\section*{Newton's method on a resistor-fed diode, with comments}

\noindent\textbf{Statement.} A source $V_s>0$ feeds a diode through a resistor $R$. Newton's method for the diode voltage starts at $V_0$, above the solution $V_*$ and not above $V_s$. While the iterate is more than $nV_t$ above $V_*$, each step lowers it by less than $nV_t$; from a height $y\,nV_t$ above $V_*$ the step is longer than $(1-e^{-y})\,nV_t$. The number of these steps differs from $(V_0-V_*)/(nV_t)$ by less than one, and quadratic convergence follows.

\paragraph{On ``a diode'': the premises.}
The voltage $V$ is counted positive in the forward direction, and
\begin{equation}
I(V)=I_s\left(e^{V/a}-1\right),\qquad a=nV_t=\frac{nk_BT}{q},
\label{eq:diode}
\end{equation}
with constant $I_s>0$, ideality factor $n$ and temperature $T$. The diode has no series resistance of its own beyond what $R$ contains. Newton's method is undamped, arithmetic is free of rounding, and one iteration means one update of $V$.

\paragraph{On ``the solution'': there is one, and it lies below the supply.}
Current balance at the diode node reads
\begin{equation}
f(V)=I_s\left(e^{V/a}-1\right)+\frac{V-V_s}{R}=0 .
\label{eq:kcl}
\end{equation}
Both terms increase with $V$, so $f$ has at most one zero. Since $f(0)=-V_s/R<0$ and $f(V_s)=I(V_s)>0$, the zero exists and $0<V_*<V_s$.

\paragraph{On ``each step'': five constants reduce to one.}
Measure the distance from the solution in units of $a$, and compare the two conductances at the solution:
\begin{equation}
y=\frac{V-V_*}{a},\qquad
\rho=\frac{1/R}{I'(V_*)}=\frac{a}{R\,I_s e^{V_*/a}} .
\label{eq:scaled}
\end{equation}
Subtracting $f(V_*)=0$ from $f(V)$ removes $V_s$:
\begin{equation}
f=I_se^{V_*/a}\left(e^{y}-1+\rho y\right),\qquad
f'=\frac{I_se^{V_*/a}}{a}\left(e^{y}+\rho\right).
\end{equation}
The update $V_{k+1}=V_k-f(V_k)/f'(V_k)$ therefore becomes $y_{k+1}=N(y_k)$, with
\begin{equation}
N(y)=y-\frac{e^{y}-1+\rho y}{e^{y}+\rho}
=\frac{y-1+e^{-y}}{1+\rho e^{-y}} .
\label{eq:map}
\end{equation}
The second form follows when the terms $\rho y$ cancel over the common denominator and both parts of the fraction are divided by $e^{y}$.

\paragraph{On ``lowers'': the iterates cannot jump past the solution.}
For $y\neq0$ the strict convexity of the exponential gives $e^{-y}>1-y$, so $N(y)>0$. For $y>0$ the fraction subtracted in the first form of \eqref{eq:map} is positive, so $N(y)<y$. A start above $V_*$ thus produces a decreasing sequence that stays above $V_*$. It has a limit, and by continuity the limit is a fixed point of $N$. At a fixed point $e^{y}-1+\rho y=0$. The left side increases with $y$ and vanishes at $y=0$, hence $V_k\to V_*$.

\paragraph{On ``less than $nV_t$'': where the unit step comes from.}
For a pure exponential $g=e^{y}$ the Newton step is $g/g'=1$ at every height: the tangent meets the axis one unit to the left of the point of contact. The constant $-1$ and the resistor modify this. Let $s=y-N(y)$ be the step in units of $a$. Then
\begin{equation}
s(y)=\frac{e^{y}-1+\rho y}{e^{y}+\rho}
=1-\frac{1-\rho(y-1)}{e^{y}+\rho} .
\label{eq:step}
\end{equation}
The step is below one exactly when $\rho(y-1)<1$. To see what this demands of the start, use \eqref{eq:kcl} at the solution, $RI_se^{V_*/a}=V_s-V_*+RI_s$. This gives
\begin{equation}
\rho=\frac{a}{V_s-V_*+RI_s},\qquad
\rho y_0=\frac{V_0-V_*}{V_s-V_*+RI_s}<1\quad\text{if }V_0\le V_s .
\label{eq:rho}
\end{equation}
Since the $y_k$ decrease, $\rho y_k<1$ holds for all $k$, and every step is below one. For $y>1$ the numerator $1-\rho(y-1)$ in \eqref{eq:step} lies between 0 and 1, while the denominator exceeds $e^{y}$. Together,
\begin{equation}
1-e^{-y_k}<s(y_k)<1\qquad(y_k>1,\ V_0\le V_s).
\label{eq:bracket}
\end{equation}

\paragraph{On the missing condition ``while the diode conductance dominates''.}
It need not be assumed separately. At the iterate $y_k$ the diode conductance is $e^{y_k}/\rho$ times the conductance $1/R$. By \eqref{eq:rho}, $1/\rho>y_0$. As long as $y_k>1$, the ratio exceeds $e\,y_0$, which is itself larger than $e$. The premise $V_0\le V_s$ already contains the dominance.

\paragraph{On the current during the descent.}
The quantity $I+I_s$ is proportional to $e^{y}$, so one iteration multiplies it by $e^{-s}$. By \eqref{eq:bracket} this factor lies between $e^{-1}$ and $e^{-1+e^{-y_k}}$. For large $y_k$ the method removes nearly one factor of $e$ from $I+I_s$ per iteration, and this is why a large initial excess of current costs a number of iterations close to its logarithm. The voltage error, in contrast, shrinks by a nearly constant amount when $y_k$ is large: $y_{k+1}/y_k=1-s/y_k>1-1/y_k$, a ratio close to one.

\paragraph{On ``differs by less than one'': the count.}
Let $y_0>1$, and let $K$ be the first index with $y_K\le1$. The mark $y=1$ is a convention, justified below by what happens under it.

\emph{Lower bound.} All steps are below one, so $y_K>y_0-K$. With $y_K\le1$ this gives $K>y_0-1$.

\emph{Upper bound.} The iterate $y_{K-1}$ still exceeds 1. Summing the left inequality of \eqref{eq:bracket} over the steps that lead to it gives
\begin{equation}
1<y_{K-1}\le y_0-(K-1)+\sum_{j=0}^{K-2}e^{-y_j},
\qquad\text{so}\qquad
K<y_0+\sum_{j=0}^{K-2}e^{-y_j}.
\label{eq:upper}
\end{equation}
For $K=1$ the sum is empty and the claim reduces to $1<y_0$. For larger $K$ the sum must be bounded independently of $K$. Each step taken from $y_j>1$ is longer than $c=1-e^{-1}$. Counting backwards from $y_{K-1}>1$ gives $y_{K-1-m}>1+mc$, and a geometric series bounds the sum:
\begin{equation}
\sum_{j=0}^{K-2}e^{-y_j}<\sum_{m=1}^{\infty}e^{-1-mc}
=\frac{e^{-1}}{e^{c}-1}=\beta .
\end{equation}
Its value is $\beta=$ 0.417, which is below $1/2$. The result is
\begin{equation}
\frac{V_0-V_*}{nV_t}-1<K<\frac{V_0-V_*}{nV_t}+\frac12 .
\label{eq:count}
\end{equation}

\paragraph{On ``quadratic convergence follows''.}
The numerator of $N$ can be written as an integral. For $y\ge0$, the inequality $1-e^{-t}\le t$ gives
\begin{equation}
y-1+e^{-y}=\int_0^y\left(1-e^{-t}\right)dt\le\frac{y^2}{2},
\qquad\text{hence}\qquad N(y)\le\frac{y^2}{2},
\label{eq:quad}
\end{equation}
because the denominator of $N$ is at least one. From $y_K\le1$, induction yields
\begin{equation}
y_{K+m}\le2\cdot2^{-2^m}.
\end{equation}
The case $m=0$ is the definition of $K$, and squaring the bound and halving it reproduces the form with $m+1$. An error of at most $\tau\le a$ in voltage is therefore guaranteed after $m$ further iterations if
\begin{equation}
m\ge\log_2\log_2\frac{2a}{\tau}.
\label{eq:tail}
\end{equation}
The order is two and no higher: expanding \eqref{eq:map} at $y=0$ gives $N(y)=y^2/[2(1+\rho)]+O(y^3)$, whose leading coefficient is not zero.

\paragraph{On a start at zero bias.}
This start lies below $V_*$, yet it leads to the same descent. With $f(0)=-V_s/R$ and $f'(0)=I_s/a+1/R$, the first update is
\begin{equation}
V_1=\frac{V_s}{1+RI_s/a}<V_s .
\label{eq:zero}
\end{equation}
Since $N(y)>0$ for negative $y$ too, $V_1$ lies above $V_*$. If $V_1-V_*>a$, the bounds \eqref{eq:count} apply with $V_1$ in place of $V_0$, and the first update adds one iteration.

\paragraph{On a start above the supply.}
For $V_0>V_s$ a step can exceed one. From \eqref{eq:step}, for $y>1$,
\begin{equation}
s-1<\rho(y-1)e^{-y}\le\rho e^{-2},
\end{equation}
since $(y-1)e^{-y}$ has its maximum at $y=2$. The lower bound on the count becomes $K\ge(y_0-1)/(1+\rho e^{-2})$. The upper bound in \eqref{eq:count} stands, because $s>1-e^{-y}$ for $y>1$ did not need $V_0\le V_s$: if the numerator in \eqref{eq:step} is zero or negative, $s\ge1$.

\paragraph{Numerical illustration: a model Schottky diode on n-type silicon.}
The forward direction has the metal positive with respect to the silicon. Given are $T=$ 300 K, $V_s=$ 1 V, $R=$ 1000 $\Omega$ and the solution $V_*=$ 0.3 V. The ideality factor $n=$ 1.1 is assumed, so the results belong to the model. Then $a=$ 28.4 mV, and current balance at $V_*$ fixes the saturation current:
\begin{equation}
I_s=\frac{V_s-V_*}{R\left(e^{V_*/a}-1\right)} .
\end{equation}
This gives $I_s=$ 1.83 × 10⁻⁸ A and $\rho=$ 0.0406.

Start at the supply, $V_0=V_s$. The estimate is $(V_0-V_*)/a=$ 24.6, and \eqref{eq:count} places $K$ between 23.6 and 25.1. Iterating \eqref{eq:kcl} directly in volts gives $K=$ 24. Selected iterates are:

\begin{center}
\begin{tabular}{rrr}
$k$ & $V_k-V_*$ (mV) & $(V_k-V_{k+1})/a$\\ \hline
0 & 700 & 1\\
10 & 416 & 1.00\\
20 & 131 & 0.992\\
22 & 75.4 & 0.934\\
24 & 25.3 & 0.595\\
26 & 1.10 & 0.0380
\end{tabular}
\end{center}

For a tolerance $\tau=$ 0.001 mV, \eqref{eq:tail} guarantees success within 4 further iterations. The direct iteration first meets the tolerance after 28 iterations in total, of which 24 belong to the descent to within $nV_t$ of $V_*$.

The iterates closely follow a straight line that falls by $nV_t$ per iteration until they near the height $nV_t$; then they level off towards the solution, while the line continues through zero. Plotted is the distance $V_k-V_*$ against $k$ for the start $V_0=V_s$, with $V_s=$ 1 V, $R=$ 1000 $\Omega$, $V_*=$ 0.3 V, $T=$ 300 K and $n=$ 1.1 held fixed.

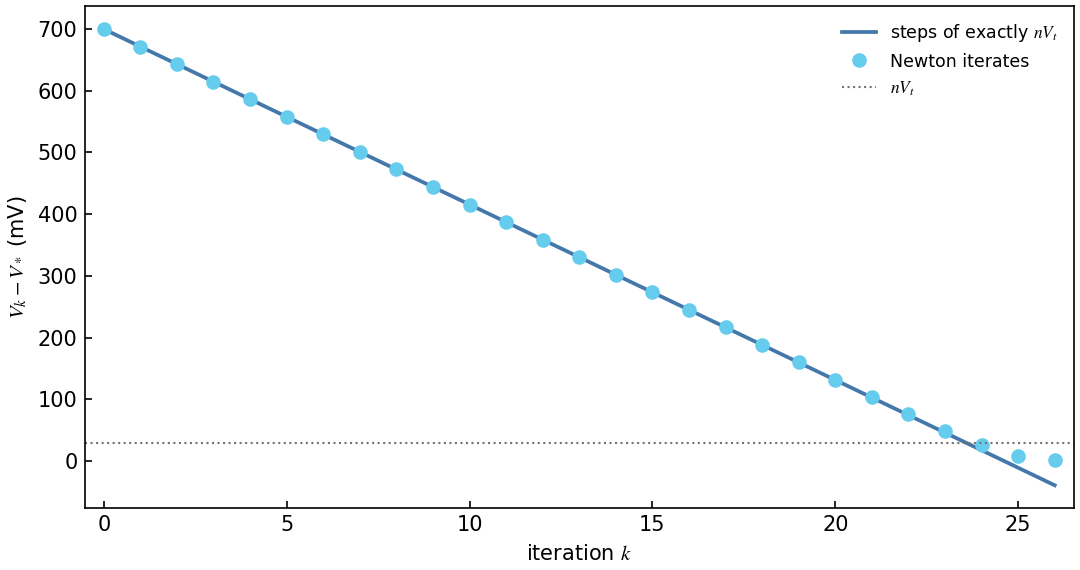

